Sum rules and the high-temperature tail of a finite multilevel system

1. Premises and conventions

The heat capacity C(T) of a system with finitely many states depends on each of its energy levels. Three quantities derived from it depend on the levels in a simpler way. The area under C/T is fixed by a count of states, the area under C by the mean of the levels, and the coefficient of the high-temperature tail by their variance. These statements follow from three premises.

(a) The system has a finite number n of linearly independent states. Its Hamiltonian H is an n × n Hermitian matrix with eigenvalues E₁ ≤ E₂ ≤ … ≤ Eₙ, each listed as many times as it is degenerate. The lowest eigenvalue occurs g₀ times, and g₀ < n, so that there are at least two distinct levels.

(b) H does not depend on the temperature. The external parameters that enter it, such as fields and volume, are held fixed, and C is the heat capacity at fixed values of these parameters.

(c) At every temperature T > 0 the system is in canonical equilibrium over all n states.

We write k for Boltzmann's constant and β = 1/(kT). Energies are measured from the ground level, εᵢ = Eᵢ − E₁, so that g₀ of the εᵢ vanish and the other n − g₀ are positive. The smallest positive εᵢ is the gap Δ, and the largest is the width W of the spectrum. A sum over i runs over states, not over distinct levels. The mean and the variance of the spectrum are defined with the same weight 1/n for every state:

ε̄ = (1/n) Σᵢ εᵢ,   Var(E) = (1/n) Σᵢ (εᵢ − ε̄)².   (1)

A level of degeneracy g therefore enters these averages g times. A common shift of all the Eᵢ changes neither ε̄ nor Var(E).

All thermodynamic quantities refer to one system. For N identical copies that are localized, and hence distinguishable, and that do not interact, the partition function is the Nth power of that of one copy. Energy, entropy and heat capacity are then N times the values found below.

2. Energy, heat capacity and entropy

By premise (c), the partition function and the probability of state i are

Z(β) = Σᵢ exp(−βεᵢ),   pᵢ = exp(−βεᵢ)/Z.   (2)

Z is a finite sum of positive exponentials. It is therefore positive and infinitely differentiable for every real β, including β = 0, and it may be differentiated term by term. By premise (b) the εᵢ are constants in this differentiation. The thermal energy above the ground level is

U = Σᵢ pᵢεᵢ = −d ln Z/dβ,   (3)

and the central moments of the thermal distribution are

μᵣ(β) = Σᵢ pᵢ(εᵢ − U)ʳ,   r = 1, 2, 3, …   (4)

The first of them, μ₁, vanishes by the definition of U.

The derivatives of these quantities follow from the derivative of pᵢ. Differentiating ln pᵢ = −βεᵢ − ln Z and using (3) gives

dpᵢ/dβ = −(εᵢ − U)pᵢ.   (5)

Multiply (5) by εᵢ and sum. Since μ₁ = 0, the factor εᵢ may be replaced by εᵢ − U without changing the sum, and so

dU/dβ = −Σᵢ pᵢεᵢ(εᵢ − U) = −μ₂.   (6)

In differentiating (4) there are two contributions. The change of pᵢ gives −μᵣ₊₁ by (5). The change of U gives −rμᵣ₋₁ dU/dβ, which equals rμᵣ₋₁μ₂ by (6). For r = 2 and r = 3, again with μ₁ = 0, the results are

dμ₂/dβ = −μ₃,   dμ₃/dβ = −(μ₄ − 3μ₂²).   (7)

The heat capacity is C = dU/dT. Because dβ/dT = −kβ², equation (6) gives

C = kβ²μ₂ = μ₂/(kT²).   (8)

Every pᵢ is positive at finite β, and the εᵢ are not all equal. Hence μ₂ > 0, and C is positive at every finite T > 0.

The entropy is the Gibbs entropy of the distribution (2). Inserting ln pᵢ = −βεᵢ − ln Z yields

S = −k Σᵢ pᵢ ln pᵢ = k(ln Z + βU).   (9)

On differentiating with respect to β, the term −U that comes from ln Z cancels the term +U that comes from βU. What remains is dS/dβ = kβ dU/dβ = −kβμ₂. Multiplying by dβ/dT and comparing with (8), we obtain

dS/dT = k²β³μ₂ = C/T.   (10)

Thus U is an antiderivative of C, and S is an antiderivative of C/T. The integrals of C and C/T over all temperatures are determined by the limits of U and S at the two ends of the temperature axis.

3. The two limits

Consider first T → 0, that is, β → ∞. Each ground state contributes 1 to Z, so Z ≥ g₀. Each of the n − g₀ excited states has Δ ≤ εᵢ ≤ W and contributes at most exp(−βΔ). The total probability of the excited states is therefore at most

q(β) = [(n − g₀)/g₀] exp(−βΔ).

The ground states contribute nothing to Σᵢ pᵢεᵢ or to Σᵢ pᵢεᵢ², and μ₂ = Σᵢ pᵢεᵢ² − U² does not exceed the second of these sums. It follows that

g₀ ≤ Z ≤ g₀(1 + q),   0 ≤ U ≤ Wq,   0 ≤ μ₂ ≤ W²q.   (11)

Since Δ > 0, the product of q with any power of β tends to zero as β → ∞. In particular βU → 0 and β²μ₂ → 0, while ln Z → ln g₀. Equations (8) and (9) then give

U → 0,   S → k ln g₀,   C → 0   as T → 0.   (12)

Consider next T → ∞, that is, β → 0. Each of the n exponentials in (2) tends to 1, so Z → n and pᵢ → 1/n. The thermal averages go over into the equally weighted averages (1). Since U is bounded by W, the product βU tends to zero. Hence

U → ε̄,   S → k ln n,   μ₂ → Var(E)   as T → ∞.   (13)

Premise (a) has entered at both ends. It provides a positive gap Δ in (11), and it provides the finite limits n and ε̄ in (13).

4. The two sum rules

Integrate (10) between two finite positive temperatures T₁ < T₂:

∫ from T₁ to T₂ of (C/T) dT = S(T₂) − S(T₁).   (14)

By (12) and (13) the right side has a limit as T₁ → 0 and T₂ → ∞, the two limits being taken independently. The improper integral therefore converges, and its value is k ln n − k ln g₀. This is the entropy sum rule:

∫₀^∞ (C/T) dT = k ln(n/g₀).   (15)

In the same way, the definition C = dU/dT gives

∫ from T₁ to T₂ of C dT = U(T₂) − U(T₁),   (16)

and the limits (12) and (13) turn this into the energy sum rule:

∫₀^∞ C dT = ε̄ = (1/n) Σᵢ (Eᵢ − E₁).   (17)

The area under the heat capacity is the mean energy of the states above the ground level. The ground states are included in this mean, each with energy zero. Since the sum of the eigenvalues of H is its trace, the rule can also be written

∫₀^∞ C dT = (Tr H)/n − E₁.   (18)

For a traceless Hamiltonian the area equals −E₁, the depth of the ground level below the center of gravity of the spectrum.

The positions of the excited levels do not appear in (15). If n is known, the entropy integral determines g₀, and the energy integral then determines the mean energy of the excited states, which is nε̄/(n − g₀). If H is multiplied by a positive number λ, equations (2) and (8) show that C(T) is replaced by C(T/λ). The curve is stretched along the temperature axis at constant height, so that the area (17) is multiplied by λ while the area (15) is unchanged.

The two rules respond differently to a splitting of the ground level. Raise some of the g₀ ground states by an energy δ > 0, leaving g₀′ of them at zero, with 1 ≤ g₀′ < g₀. The energy integral increases by (g₀ − g₀′)δ/n, which vanishes with δ. The entropy integral increases by k ln(g₀/g₀′), however small δ is. At any fixed T₁ > 0 the part of the entropy integral above T₁, namely k ln n − S(T₁), is a continuous function of δ. As δ → 0, the additional area is therefore found below any fixed T₁. The limits δ → 0 and T₁ → 0 cannot be interchanged, and g₀ in (15) is the degeneracy that remains when every splitting contained in H has been taken into account.

The two integrals also accumulate at different rates. Let f_S be the fraction of the integral (15) that lies below a temperature T, and f_U the corresponding fraction of (17):

f_S = [S(T) − k ln g₀]/[k ln(n/g₀)],   f_U = U(T)/ε̄.

With T′ as the integration variable, C/T′ exceeds C/T for T′ < T and is smaller than C/T for T′ > T. The part of the entropy integral below T is thus greater than U/T, and the part above T is less than (ε̄ − U)/T. Dividing one part by the other gives f_S/(1 − f_S) > f_U/(1 − f_U). Consequently f_S > f_U at every finite T > 0.

5. The high-temperature tail

By (8), kT²C equals μ₂, and by (13) this tends to Var(E). The approach to the limit can be bounded in terms of the width of the spectrum. Both εᵢ and U lie between 0 and W, so |εᵢ − U| ≤ W for every state. Taking one factor |εᵢ − U| out of each term of μ₃ gives |μ₃| ≤ Wμ₂. The first of equations (7) then implies

|d ln μ₂/dβ| = |μ₃|/μ₂ ≤ W.

Integrating from 0 to β, with μ₂(0) = Var(E), we find that ln[μ₂(β)/Var(E)] lies between −βW and βW. Define the ratio

ρ(T) = kT²C/Var(E) = μ₂(β)/Var(E).

At every temperature it obeys

exp(−W/kT) ≤ ρ ≤ exp(W/kT).   (19)

Both bounds tend to 1 as T → ∞. This establishes the tail law

C ≃ Var(E)/(kT²)   for kT ≫ W,   (20)

where ≃ means that the ratio of the two sides tends to 1. More precisely, for any chosen η > 0, equation (19) guarantees |ρ − 1| ≤ η whenever kT ≥ W/ln(1 + η).

The corrections to (20) follow from Taylor's theorem applied to μ₂(β) at β = 0. Introduce the second, third and fourth cumulants of the equally weighted spectrum,

κ₂ = Var(E),
κ₃ = (1/n) Σᵢ (εᵢ − ε̄)³,
κ₄ = (1/n) Σᵢ (εᵢ − ε̄)⁴ − 3κ₂².   (21)

By (7), the first derivative of μ₂ at β = 0 is −κ₃ and the second derivative is +κ₄. Hence μ₂ = κ₂ − κ₃β + κ₄β²/2 + O(β³), and (8) becomes

C/k = κ₂/(kT)² − κ₃/(kT)³ + κ₄/[2(kT)⁴] + O(T⁻⁵).   (22)

If κ₃ > 0, the heat capacity approaches its tail from below, and if κ₃ < 0 it approaches from above. If the spectrum, with its degeneracies, is symmetric under ε → W − ε, then reversing the sign of β reflects the distribution (2) about W/2 and leaves its variance unchanged. In that case μ₂ is an even function of β, and the odd powers of 1/T are absent from (22).

The coefficients in (22) can be found without diagonalizing H. Let Q be the traceless part of the Hamiltonian, obtained by subtracting (Tr H)/n times the unit matrix from H. Its eigenvalues are εᵢ − ε̄, and the sum of their rth powers is the trace of Qʳ. Therefore

κ₂ = (Tr Q²)/n,   κ₃ = (Tr Q³)/n,   κ₄ = (Tr Q⁴)/n − 3κ₂².   (23)

A trace has the same value in every orthonormal basis. Because Q is Hermitian, Tr Q² is the sum of the squared moduli of all its matrix elements in any such basis. If Q is a sum of two traceless Hermitian terms Q₁ and Q₂ with Tr(Q₁Q₂) = 0, the cross term drops out of Tr Q², and the two terms contribute additively to the tail.

The expansion also gives the parts of the two sum rules that lie above a temperature T. Change the integration variable from T′ to β′ = 1/(kT′). By (8), C dT′ = −μ₂ dβ′ and (C/T′) dT′ = −kβ′μ₂ dβ′, and the range from T to ∞ becomes the range from β to 0. Integrating the Taylor expansion of μ₂ term by term gives

∫ from T to ∞ of C dT′ = κ₂β − κ₃β²/2 + κ₄β³/6 + O(β⁴),   (24)

∫ from T to ∞ of (C/T′) dT′ = k[κ₂β²/2 − κ₃β³/3 + κ₄β⁴/8 + O(β⁵)].   (25)

The remainder of the energy integral decreases as 1/T and that of the entropy integral as 1/T². With one more power of T in the integrand, TC behaves as Var(E)/(kT) by (20), and its integral diverges logarithmically at the upper limit. The variance thus appears as the coefficient of this divergence, and ∫ TC dT supplies no finite third sum rule.

6. Relations among the three quantities

The values of n/g₀, ε̄ and Var(E) cannot be chosen independently. Apply the Cauchy–Schwarz inequality to the n − g₀ positive excitation energies:

(Σᵢ εᵢ)² ≤ (n − g₀) Σᵢ εᵢ².

By (1), Σᵢ εᵢ = nε̄ and Σᵢ εᵢ² = n[Var(E) + ε̄²]. Substituting these and solving for the variance gives

Var(E) ≥ ε̄² g₀/(n − g₀).   (26)

The right side depends on n and g₀ through their ratio, which is fixed by (15). The two areas therefore set a lower bound on the coefficient of the tail.

A second relation locates the ends of the excitation spectrum. Every state satisfies Δεᵢ ≤ εᵢ² ≤ Wεᵢ, where Δεᵢ is the product of the gap and εᵢ; for a ground state all three members vanish. Averaging with equal weights and dividing by ε̄ gives

Δ ≤ ε̄ + Var(E)/ε̄ ≤ W.   (27)

The energy area and the tail together thus give an upper bound on the gap and a lower bound on the width. When all excited states have the same energy, so that Δ = W, one has ε̄ = W(n − g₀)/n and Var(E) = W²g₀(n − g₀)/n². Both (26) and (27) then hold as equalities.

7. Equally spaced levels

Let a spin I, which may be an integer or a half-integer and is at least 1/2, have the nondegenerate levels Eₘ = am, with a > 0 and m = −I, −I + 1, …, I. Then n = 2I + 1, g₀ = 1, Δ = a and W = 2Ia. The levels are symmetric about zero, so the Hamiltonian is traceless and (18) gives ε̄ = aI.

The variance is a² times the mean of m². To evaluate that mean, sum the identity

(m + 1/2)³ − (m − 1/2)³ = 3m² + 1/4

over all m. The left side telescopes to 2(I + 1/2)³ = n³/4, and the right side gives 3Σₘ m² + n/4. Hence Σₘ m² = n(n² − 1)/12. Since n² − 1 = 4I(I + 1),

Var(E) = a²(n² − 1)/12 = a²I(I + 1)/3.   (28)

The three general results become

∫₀^∞ (C/T) dT = k ln(2I + 1),
∫₀^∞ C dT = aI,
C ≃ a²I(I + 1)/(3kT²)   for kT ≫ 2Ia.   (29)

For this spectrum the heat capacity can be obtained in closed form. With x = βa the partition function is a geometric sum,

Z = [1 − exp(−nx)]/[1 − exp(−x)] = exp(−Ix) sinh(nx/2)/sinh(x/2).

Equations (3), (6) and (8) give C/k = x² d²ln Z/dx². The factor exp(−Ix) does not contribute to the second derivative of ln Z, and the second derivative of ln sinh(sx) with respect to x, for constant s, is −s²/sinh²(sx). Therefore

C/k = (x/2)²/sinh²(x/2) − (nx/2)²/sinh²(nx/2).   (30)

Inserting the expansion y²/sinh²y = 1 − y²/3 + y⁴/15 + O(y⁶) in both terms, we find that the constants cancel and

C/k = (n² − 1)x²/12 − (n⁴ − 1)x⁴/240 + O(x⁶).   (31)

The first term reproduces (28). The cubic term is absent, as the symmetry of the spectrum requires, and comparison with (22) gives κ₄ = −a⁴(n⁴ − 1)/120.

8. Numerical illustration: a J = 4 multiplet in a crystal field

As a model of a Pr³⁺ ion in a compound such as PrNi₅, take a single multiplet with J = 4, so that n = 9. The model retains these nine states, and no others, at all temperatures, and its ions do not interact. The form of the crystal field and its coefficients are assumed, so the numbers below are those of the model and not measured properties of PrNi₅. With angular momentum in units of ħ, the assumed Hamiltonian is

H = bA + cB,   A = 3J_z² − J(J + 1),   B = (J₊⁶ + J₋⁶)/6!,   (32)

with the assumed values b = 0.5 meV and c = 3 meV. The operator A conserves the magnetic quantum number m, and B changes it by ±6, so the field has a sixfold axis along z.

In the basis |m⟩, A is diagonal. Its elements 3m² − 20 are −20, −17, −8, 7 and 28 for |m| = 0, 1, 2, 3 and 4. The elements of B follow from J₊|m⟩ = √[20 − m(m + 1)] |m + 1⟩, applied six times:

⟨3|B|−3⟩ = √(14·18·20·20·18·14)/6! = 7,
⟨4|B|−2⟩ = ⟨2|B|−4⟩ = √(18·20·20·18·14·8)/6! = 2√7.

Apart from these three elements and their transposes, B is zero.

The tail follows before any diagonalization. Both A and B are traceless, so Q = H. Also Tr(AB) = 0, because A is diagonal and B has no diagonal elements. The sums of the squared elements are Tr A² = 20² + 2(17² + 8² + 7² + 28²) and Tr B² = 2·49 + 4·28, and (23) gives

Var(E) = 308b² + (70/3)c² = 287 meV².   (33)

The tail is therefore C/k ≃ (Θ/T)², with Θ = √Var(E)/k = 197 K.

For the sum rules we need the ground level. The states |0⟩ and |±1⟩ are not coupled by B and are eigenstates of H. The pair |3⟩, |−3⟩ has equal diagonal elements 7b and the coupling 7c, which gives two singlets at 7b ± 7c. The pair |4⟩, |−2⟩ has the diagonal elements 28b and −8b and the coupling 2√7 c. The pair |−4⟩, |2⟩ has the same matrix. These two blocks give two doublets, at

E = 10b ± D,   D = √[(18b)² + 28c²].   (34)

For the assumed coefficients the levels, in ascending order, are:

Level | Degeneracy | E (meV) | ε (meV)
7b − 7c | 1 | -17.50 | 0
10b − D | 2 | -13.25 | 4.25
−20b | 1 | -10.00 | 7.50
−17b | 2 | -8.50 | 9.00
10b + D | 2 | 23.25 | 40.75
7b + 7c | 1 | 24.50 | 42.00

The ground level is a singlet, so g₀ = 1. The gap is Δ = 4.25 meV and the width is W = 42 meV, or W/k = 487 K. Equations (15) and (18) give

∫₀^∞ (C/T) dT = k ln 9 = 2.1972 k,
∫₀^∞ C dT = −E₁ = 7(c − b) = 17.50 meV.

Numerical integration of the heat capacity (8), evaluated with the tabulated levels, gives 2.1972 k and 17.50 meV. For a mole of model ions the two areas are 18.3 J/(mol K) and 1688 J/mol. The variance (33) exceeds the lower bound (26), which is 38.3 meV², and the middle member of (27), 33.9 meV, lies between Δ and W.

The next table gives the heat capacity, the fractions f_S and f_U of the two areas that lie below T, and the ratio ρ of the heat capacity to its tail.

T (K) | C/k | f_S | f_U | ρ
10 | 0.359 | 0.039 | 0.004 | 0.0009
20 | 1.118 | 0.283 | 0.044 | 0.0116
50 | 0.569 | 0.680 | 0.177 | 0.0368
100 | 0.289 | 0.799 | 0.266 | 0.0747
300 | 0.206 | 0.936 | 0.529 | 0.4792
1000 | 0.033 | 0.992 | 0.823 | 0.8534

In every row f_S exceeds f_U, as shown in Section 4. The higher cumulants (21) of the model are κ₃ = 3070 meV³ and κ₄ = −1.23 × 10⁵ meV⁴. Since κ₃ is positive, ρ approaches 1 from below. At 1000 K the first term of (22) corresponds to ρ = 1, the first two terms give ρ = 0.876, and the first three give ρ = 0.847, against the value 0.853 from the full expression (8).

At the same temperature, the integrals taken from zero have reached 2.1797 k for the entropy and 14.403 meV for the energy. Less than one percent of the entropy area is still missing, but more than a tenth of the energy area. The three terms written out in (25) and (24) put the remainders at 0.0174 k and 3.092 meV. Adding them gives 2.1972 k and 17.495 meV, which agree with the sum-rule values k ln 9 and 7(c − b) to better than one part in a thousand.

The temperature runs along a logarithmic axis in the figure, which shows the fractions f_S and f_U and the ratio ρ for the model with b = 0.5 meV and c = 3 meV held fixed. The curve of f_S lies above that of f_U throughout: at 50 K, close to Δ/k, the two have reached 0.68 and 0.18. At W/k the entropy area is nearly complete, whereas f_U and ρ come close to 1, both from below, only at temperatures well above W/k.

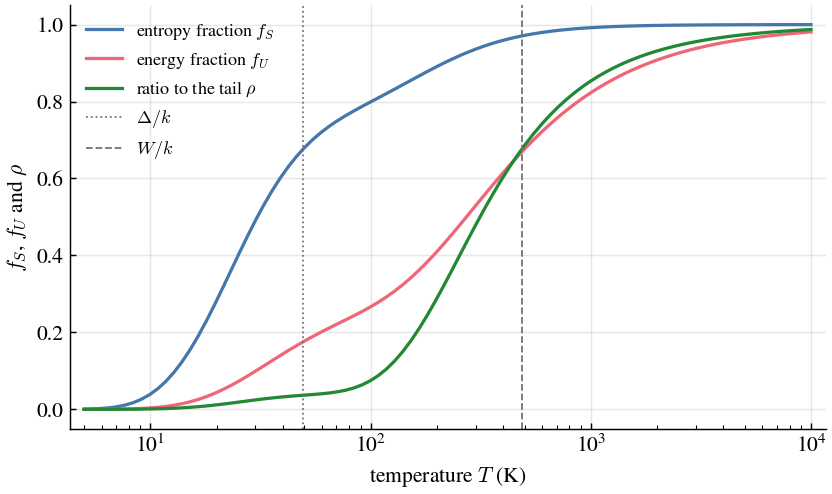

